Dear colleague,

Spin and orbital accumulations that relax separately and also convert into each other share two decay lengths, and neither of these is the spin length or the orbital length alone. The six problems below derive the two lengths, the condition for both to be real, and the spin accumulation that an orbital Hall current builds up at the faces of your film. I treat the film as a model of a Pt film with strong spin-orbital conversion. Its parameters are assumed, so the numbers belong to the model and are not measured properties of Pt.

Conventions: $x$ runs along the film normal, a prime means $d/dx$, and the state is steady. The spin accumulation $\mu_s$ and the orbital accumulation $\mu_l$ refer to one fixed polarisation axis and are expressed as voltages. Their currents $j_s$ and $j_l$ are expressed as charge current densities.

\section*{Problem 1. From balance equations to a symmetric matrix}

Inside the film the currents are diffusive, with positive conductivities $G_s$ and $G_l$:
\begin{equation}
j_s=-G_s\mu_s',\qquad j_l=-G_l\mu_l'. \label{diff}
\end{equation}
Relaxation has positive coefficients $R_s$ and $R_l$. Conversion has one coefficient $R_c>0$ for both directions and a sign $\eta=\pm1$:
\begin{equation}
j_s'=-R_s\mu_s+\eta R_c\mu_l,\qquad j_l'=-R_l\mu_l+\eta R_c\mu_s. \label{bal}
\end{equation}
All coefficients are independent of $x$. Find variables in which the coupled diffusion equations have a symmetric matrix, even if $G_s\neq G_l$.

\subsection*{Solution}

Inserting (\ref{diff}) into (\ref{bal}) gives
\begin{equation}
G_s\mu_s''=R_s\mu_s-\eta R_c\mu_l,\qquad G_l\mu_l''=R_l\mu_l-\eta R_c\mu_s .
\end{equation}
Division by the conductivities leaves the off-diagonal coefficients $R_c/G_s$ and $R_c/G_l$, which differ if the conductivities do. Choose any reference conductivity $G_0>0$ and define
\begin{equation}
u_s=\sqrt{G_s/G_0}\,\mu_s,\qquad u_l=\sqrt{G_l/G_0}\,\mu_l. \label{scale}
\end{equation}
In the first equation $\mu_l$ becomes $\sqrt{G_0/G_l}\,u_l$, and multiplication by $\sqrt{G_s/G_0}/G_s$ turns its coefficient into $R_c/\sqrt{G_sG_l}$. The second equation gives the same coefficient. Hence
\begin{equation}
\begin{pmatrix}u_s\\u_l\end{pmatrix}''=K\begin{pmatrix}u_s\\u_l\end{pmatrix},\qquad
K=\begin{pmatrix}a&-\eta g\\-\eta g&b\end{pmatrix}, \label{K}
\end{equation}
with
\begin{equation}
a=\frac1{\lambda_s^2}=\frac{R_s}{G_s},\qquad b=\frac1{\lambda_l^2}=\frac{R_l}{G_l},\qquad g=\frac1{\lambda_c^2}=\frac{R_c}{\sqrt{G_sG_l}}. \label{abg}
\end{equation}
The lengths $\lambda_s$ and $\lambda_l$ are the decay lengths at zero conversion. A short $\lambda_c$ means strong conversion.

\section*{Problem 2. The two decay lengths}

Find the values of $\lambda$ for which (\ref{K}) has a solution proportional to $e^{-x/\lambda}$. Then show where the two values of $1/\lambda^2$ lie relative to $a$ and $b$.

\subsection*{Solution}

Set $(u_s,u_l)=(v_s,v_l)\,e^{-x/\lambda}$ and $\kappa=1/\lambda^2$. Two derivatives bring down the factor $\kappa$, so $(v_s,v_l)$ must be an eigenvector of $K$ with eigenvalue $\kappa$. A nonzero vector exists if
\begin{equation}
(a-\kappa)(b-\kappa)=g^2, \label{sec}
\end{equation}
where $\eta$ has dropped out because $\eta^2=1$. Written out, this is $\kappa^2-(a+b)\kappa+ab-g^2=0$. The discriminant is $(a+b)^2-4ab+4g^2=(a-b)^2+4g^2$, and therefore
\begin{equation}
\frac1{\lambda_\pm^2}=\kappa_\pm=\frac12\left[a+b\pm\Delta\right],\qquad
\Delta=\sqrt{(a-b)^2+\frac4{\lambda_c^4}} . \label{modes}
\end{equation}
The upper sign gives the fast mode with the short length $\lambda_+$, the lower sign the slow mode with the long length $\lambda_-$.

For the position of the roots, read (\ref{sec}) again. Its right side is positive, so $a-\kappa$ and $b-\kappa$ have the same sign. Each root thus lies below both $a$ and $b$ or above both. Since the mean of the two roots is $(a+b)/2$, one lies on each side:
\begin{equation}
\kappa_-<\min(a,b),\qquad \kappa_+>\max(a,b). \label{outside}
\end{equation}
If $\kappa_->0$, this says that $\lambda_+$ is shorter than both $\lambda_s$ and $\lambda_l$, while $\lambda_-$ is longer than both. Conversion pushes the two lengths apart.

\section*{Problem 3. When do both modes decay?}

Find the condition on $\lambda_c$ under which both modes decay into a half-space $x>0$. Describe the slow mode at and beyond the limit, and relate the condition to the power lost in relaxation and conversion.

\subsection*{Solution}

The sum and product of the roots are
\begin{equation}
\kappa_++\kappa_-=a+b,\qquad \kappa_+\kappa_-=ab-g^2. \label{vieta}
\end{equation}
Because $a+b>0$ and $\Delta>0$, $\kappa_+$ is positive for every coupling. The sign of $\kappa_-$ is then the sign of $ab-g^2$. Both modes decay if and only if $g^2<ab$, which in lengths reads
\begin{equation}
\lambda_c^2>\lambda_s\lambda_l . \label{cond}
\end{equation}
At equality $\kappa_-=0$, and the slow mode is a linear function of $x$. Beyond it $\kappa_-<0$, and the slow mode is a combination of sine and cosine with wavenumber $\sqrt{-\kappa_-}$. Neither has a nonzero solution that tends to zero for large $x$.

The approach to the limit follows from the product in (\ref{vieta}). With the conversion strength $r=g/\sqrt{ab}=\lambda_s\lambda_l/\lambda_c^2$,
\begin{equation}
\lambda_-^2=\frac{\kappa_+}{ab-g^2}=\frac{\kappa_+\lambda_s^2\lambda_l^2}{1-r^2}. \label{near}
\end{equation}
At $r=1$ the root $\kappa_+$ equals $a+b$, so for fixed $\lambda_s$ and $\lambda_l$ the slow length grows as
\begin{equation}
\lambda_-\to\sqrt{\frac{\lambda_s^2+\lambda_l^2}{1-r^2}}\qquad(r\to1^-).
\end{equation}

Now the power. Multiply each loss rate in (\ref{bal}) by its accumulation and add:
\begin{equation}
q=R_s\mu_s^2-2\eta R_c\mu_s\mu_l+R_l\mu_l^2 . \label{loss}
\end{equation}
This quadratic form is positive for every nonzero pair of accumulations if and only if $R_sR_l>R_c^2$. By (\ref{abg}), $R_sR_l/R_c^2=ab/g^2$, so the requirement is the same as (\ref{cond}). If you fit data and obtain $\lambda_c^2<\lambda_s\lambda_l$, the fitted parameters describe a film in which some accumulation has $q<0$, that is, a film that supplies power through its relaxation terms. A passive film, with $q>0$ throughout, has two decaying modes.

\section*{Problem 4. What each mode consists of}

Find normalised eigenvectors of $K$ and the relative sign of spin and orbital accumulation in each mode.

\subsection*{Solution}

Define an angle $\theta$ between $0$ and $\pi/2$ by
\begin{equation}
\cos2\theta=\frac{a-b}{\Delta},\qquad \sin2\theta=\frac{2g}{\Delta}. \label{theta}
\end{equation}
The squares add to one by the definition of $\Delta$, and the sine is positive, so the angle exists and is unique. The matrix becomes
\begin{equation}
K=\frac{a+b}2\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac\Delta2
\begin{pmatrix}\cos2\theta&-\eta\sin2\theta\\-\eta\sin2\theta&-\cos2\theta\end{pmatrix}.
\end{equation}
Apply the second matrix, without its factor $\Delta/2$, to
\begin{equation}
v_+=\begin{pmatrix}\cos\theta\\-\eta\sin\theta\end{pmatrix},\qquad
v_-=\begin{pmatrix}\eta\sin\theta\\\cos\theta\end{pmatrix}. \label{vec}
\end{equation}
The first component for $v_+$ is $\cos2\theta\cos\theta+\sin2\theta\sin\theta=\cos\theta$. The second is $-\eta(\sin2\theta\cos\theta-\cos2\theta\sin\theta)=-\eta\sin\theta$. So $v_+$ has eigenvalue $+1$. The same addition theorems give $-1$ for $v_-$. With the factor $\Delta/2$ and the mean $(a+b)/2$ restored, these are $\kappa_+$ and $\kappa_-$.

In the slow mode $u_s/u_l=\eta\tan\theta$, and in the fast mode $u_s/u_l=-\eta\cot\theta$. For $\eta=+1$ the slow mode therefore carries spin and orbital accumulation of equal sign, and the fast mode carries them with opposite sign. For $\eta=-1$ the roles are exchanged. The sign of the conversion shows up in the modes, not in their lengths.

The squared spin component of the slow mode, its spin share in the scaled variables, is
\begin{equation}
\sin^2\theta=\frac12\left(1-\frac{a-b}\Delta\right). \label{share}
\end{equation}
At $\lambda_s=\lambda_l$ it equals one half for any nonzero conversion.

\section*{Problem 5. Spin accumulation from an orbital Hall current}

A film fills $-t/2<x<t/2$. An in-plane electric field drives a uniform orbital Hall current density $j_H$ along $x$, and I assume that it drives no direct spin Hall current. Neither spin nor orbital current crosses the faces, and (\ref{cond}) holds. Find the spin accumulation at $x=t/2$ and its thin-film and thick-film limits.

\subsection*{Solution}

The total orbital current is $j_H-G_l\mu_l'$. Its uniform part has no divergence, so (\ref{K}) is unchanged inside the film and the drive enters through the faces:
\begin{equation}
\mu_s'=0,\qquad \mu_l'=\frac{j_H}{G_l}\qquad\mathrm{at}\ x=\pm\frac t2 .
\end{equation}
In scaled variables, $u_s'=0$ and $u_l'=f$ with $f=j_H/\sqrt{G_0G_l}$.

Project on the two modes: $y_\pm=v_\pm\cdot(u_s,u_l)$. Each projection obeys $y_\pm''=\kappa_\pm y_\pm$, and its slope at both faces is $f$ times the orbital component $(v_\pm)_l$. The solution is
\begin{equation}
y_\pm=(v_\pm)_l\,f\,\lambda_\pm\frac{\sinh(x/\lambda_\pm)}{\cosh(t/2\lambda_\pm)} .
\end{equation}
To return to spin, sum $(v_\pm)_s\,y_\pm$. The products of spin and orbital components are $-\eta\sin\theta\cos\theta$ for the fast mode and $+\eta\sin\theta\cos\theta$ for the slow one, and (\ref{theta}) gives $\sin\theta\cos\theta=g/\Delta$. At $x=t/2$, after undoing (\ref{scale}),
\begin{equation}
\mu_s(t/2)=\eta\,\mathcal E\,S(t),\qquad \mathcal E=\frac{j_H}{\sqrt{G_sG_l}}, \label{mus}
\end{equation}
\begin{equation}
S(t)=\frac g\Delta\left[\lambda_-\tanh\frac t{2\lambda_-}-\lambda_+\tanh\frac t{2\lambda_+}\right]. \label{S}
\end{equation}
The reference $G_0$ has cancelled. At the opposite face the accumulation has the opposite sign, because the profile is odd in $x$.

The length $S$ starts at zero and grows with thickness, since
\begin{equation}
\frac{dS}{dt}=\frac g{2\Delta}\left[\frac1{\cosh^2(t/2\lambda_-)}-\frac1{\cosh^2(t/2\lambda_+)}\right]>0
\end{equation}
for $\lambda_->\lambda_+$ and $t>0$.

\emph{Thin film.} For $t\ll\lambda_+$, expand $\lambda\tanh(t/2\lambda)=t/2-t^3/(24\lambda^2)+\dots$. The linear terms cancel, and the cubic ones leave $\kappa_+-\kappa_-=\Delta$:
\begin{equation}
S(t)\to\frac{g\,t^3}{24}=\frac{t^3}{24\lambda_c^2}. \label{thin}
\end{equation}
Both relaxation lengths have dropped out of this leading term.

\emph{Thick film.} For $t\gg\lambda_-$ both hyperbolic tangents tend to one. With $\Delta=1/\lambda_+^2-1/\lambda_-^2$,
\begin{equation}
S_\infty=\frac g\Delta(\lambda_--\lambda_+)=\frac{g\,\lambda_+^2\lambda_-^2}{\lambda_++\lambda_-}. \label{thick}
\end{equation}

\section*{Problem 6. The film with strong conversion}

For the model of your Pt film take the assumed lengths $\lambda_s=$ 2 nm, $\lambda_l=$ 5 nm and $\lambda_c=$ 3.5 nm, and an assumed drive $\mathcal E=$ 4000 V/m. (a) Check that both modes decay and find their lengths. (b) Tabulate $S$ for four thicknesses and find the surface spin accumulation at 10 nm. (c) Compare with a film of weaker conversion, with an assumed $\lambda_c=$ 7 nm and all else equal. (d) Find what a thickness series can tell about $\lambda_s$ and $\lambda_l$.

\subsection*{Solution}

\textbf{(a)} The limiting conversion length is $\sqrt{\lambda_s\lambda_l}=$ 3.16 nm. The assumed $\lambda_c$ is longer, so (\ref{cond}) holds. The conversion strength is $r=$ 0.816. The inputs of (\ref{modes}) are $a=$ 0.250 nm$^{-2}$, $b=$ 0.0400 nm$^{-2}$ and $g=$ 0.0816 nm$^{-2}$, which give $\Delta=$ 0.266 nm$^{-2}$ and
\begin{center}
$\lambda_+=$ 1.90 nm, \qquad $\lambda_-=$ 9.13 nm.
\end{center}
The fast length lies below $\lambda_s$ and the slow length above $\lambda_l$, as (\ref{outside}) demands. By (\ref{share}) the spin share of the slow mode is 10.5 per cent. Through this share spin accumulation reaches deeper than $\lambda_s$.

\textbf{(b)} Equation (\ref{S}) gives the following values. The last column divides $S$ by the cubic law (\ref{thin}).
\begin{center}
\begin{tabular}{cccc}
$t$ (nm) & $S$ (nm) & $S/S_\infty$ & $24S/(g t^3)$\\
\hline
2 & 0.0244 & 0.0110 & 0.896\\
5 & 0.244 & 0.110 & 0.575\\
10 & 0.821 & 0.370 & 0.241\\
40 & 2.15 & 0.969 & 0.00988
\end{tabular}
\end{center}
The thick-film value is $S_\infty=$ 2.22 nm, and half of it is reached at $t=$ 12.8 nm. This thickness exceeds both $\lambda_s$ and $\lambda_l$. At $t=$ 10 nm, (\ref{mus}) gives a surface spin accumulation of magnitude 3.29 $\mu$V, with the sign of $\eta j_H$ at $x=t/2$.

\textbf{(c)} With the weaker conversion, (\ref{modes}) gives $\lambda_+=$ 1.99 nm and $\lambda_-=$ 5.13 nm, and (\ref{thick}) gives $S_\infty=$ 0.299 nm. The strong-conversion film has a thick-film spin accumulation larger by the factor 7.42, while $g$ is larger by the factor 4. The accumulation grows faster than the coupling because the slow length grows as well.

Compared with the film of weaker conversion, the strong-conversion film builds up a larger $S$ and needs a greater thickness to come close to its limit $S_\infty$. The plot shows $S(t)$ from (\ref{S}) for $\lambda_c=$ 3.5 nm and $\lambda_c=$ 7 nm, with $\lambda_s=$ 2 nm and $\lambda_l=$ 5 nm held fixed. The horizontal lines mark the two values of $S_\infty$.

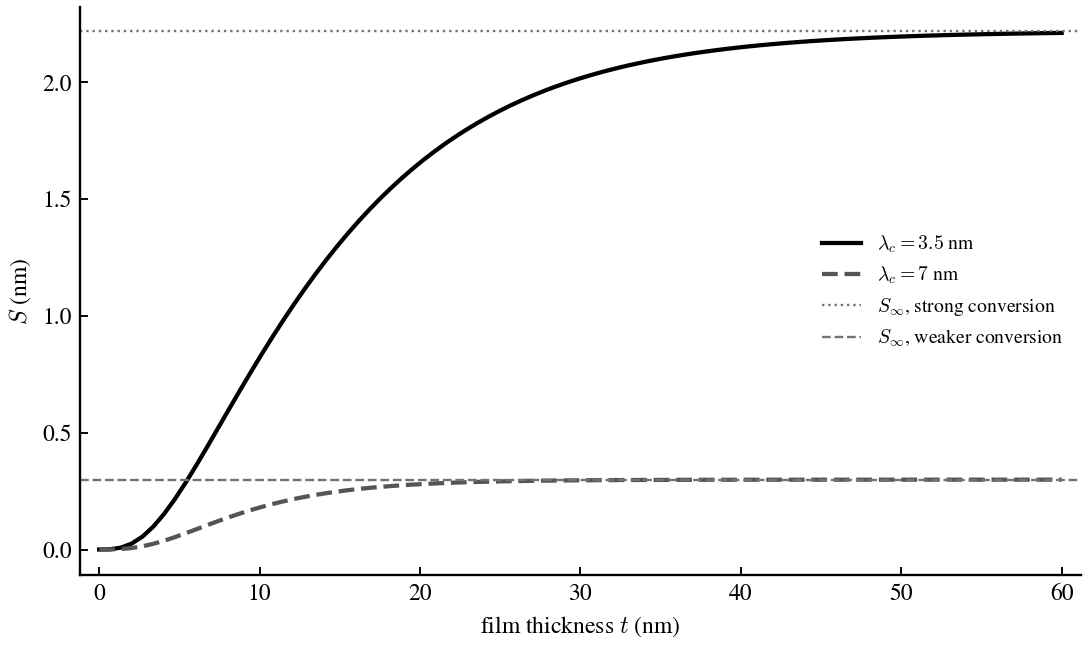

\textbf{(d)} Equation (\ref{S}) contains $a$ and $b$ through $\kappa_+$ and $\kappa_-$ alone, and these do not change if $a$ and $b$ are exchanged. Two films with $\lambda_s$ and $\lambda_l$ interchanged, at equal $\lambda_c$ and $\mathcal E$, thus have the same curve $S(t)$. Suppose a fit yields $\lambda_+$ and $\lambda_-$. The prefactor of the curve is $\mathcal E g/\Delta$, so $g$ follows if $\mathcal E$ is known independently. From (\ref{modes}), $|a-b|=\sqrt{\Delta^2-4g^2}$, and the two relaxation rates are
\begin{equation}
\frac12\left[\kappa_++\kappa_-\pm\sqrt{(\kappa_+-\kappa_-)^2-4g^2}\right]. \label{inverse}
\end{equation}
For the strong-conversion film these return the lengths 2 nm and 5 nm, the assumed pair. Which of them belongs to spin has to come from a second measurement, one that does not treat the two accumulations alike. The fitted lengths $\lambda_+$ and $\lambda_-$ themselves are properties of the coupled modes, and reading either of them as the spin diffusion length would assign to spin alone what spin and orbital accumulation share.